A fishing line held in a stream makes steady ripples only if the water moves faster than about 0.23 m/s, the lowest phase speed of waves on deep water. Gravity speeds up the long waves and surface tension the short ones. A proton crossing InP meets a similar valley, here in a model where the valence electrons respond at a single undamped frequency $\omega_k$ for each wave number $k$. The plasma oscillation raises the phase speed $\omega_k/k$ at small $k$, and the recoil of a free electron raises it at large $k$.

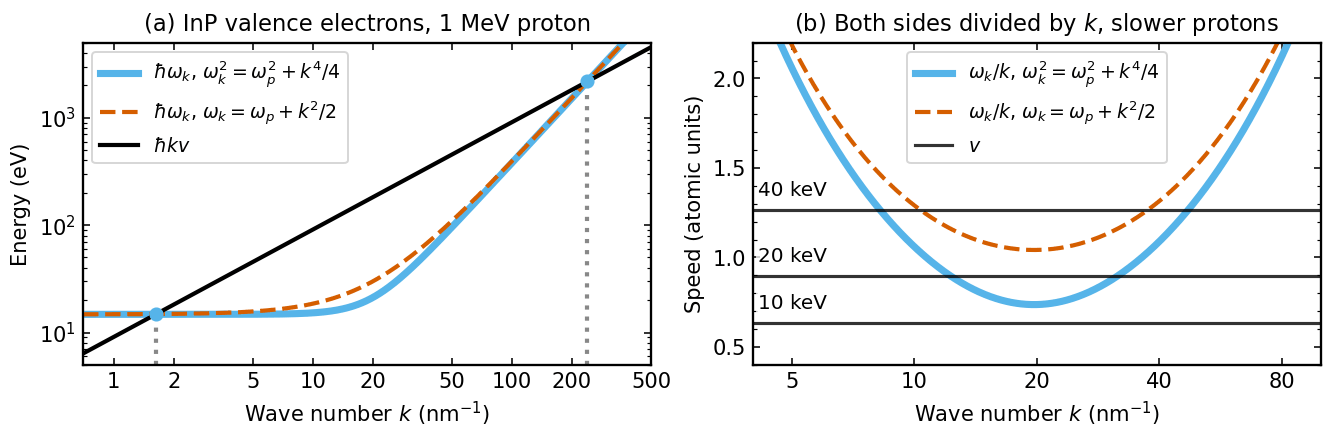

The condition for exciting waves carries over: $\omega_k/k$ must lie below the speed $v$ of the intruder. In panel (b), each proton line above the bottom of the blue valley therefore cuts out an allowed range, from $k_-$ to $k_+$.

The growth of this range changes. Far above threshold, doubling the speed widens $k_+/k_-$ sixteenfold for water, but only fourfold for the electrons, whose valley has steeper walls.

The range gives the energy lost per unit length, $S$, which isn't plotted. In the field of a point charge, equal ratios of $k$ contribute equally, so

$$S\propto\frac{1}{v^2}\ln\frac{k_+}{k_-}.$$

Read the two blue crossings on the 20 keV line, then those on the 40 keV line. The logarithm comes out near 0.9 for the first and 1.7 for the second. Doubling the energy also doubles $v^2$, so

$$\frac{S_{40}}{S_{20}}\approx\frac{1.7}{2\times0.9}\approx0.9.$$

The wider range almost makes up for the faster passage.

Now repeat the reading on the dashed curve, which joins the same two limits differently. The 20 keV line finds no crossing, and the predicted loss is zero. So near threshold the estimate belongs to the chosen $\omega_k$. Real InP also has low-energy electron–hole excitations, absent here, that keep slowing the proton below either valley, and at 20 keV the assumption of a linear response is itself no longer safe.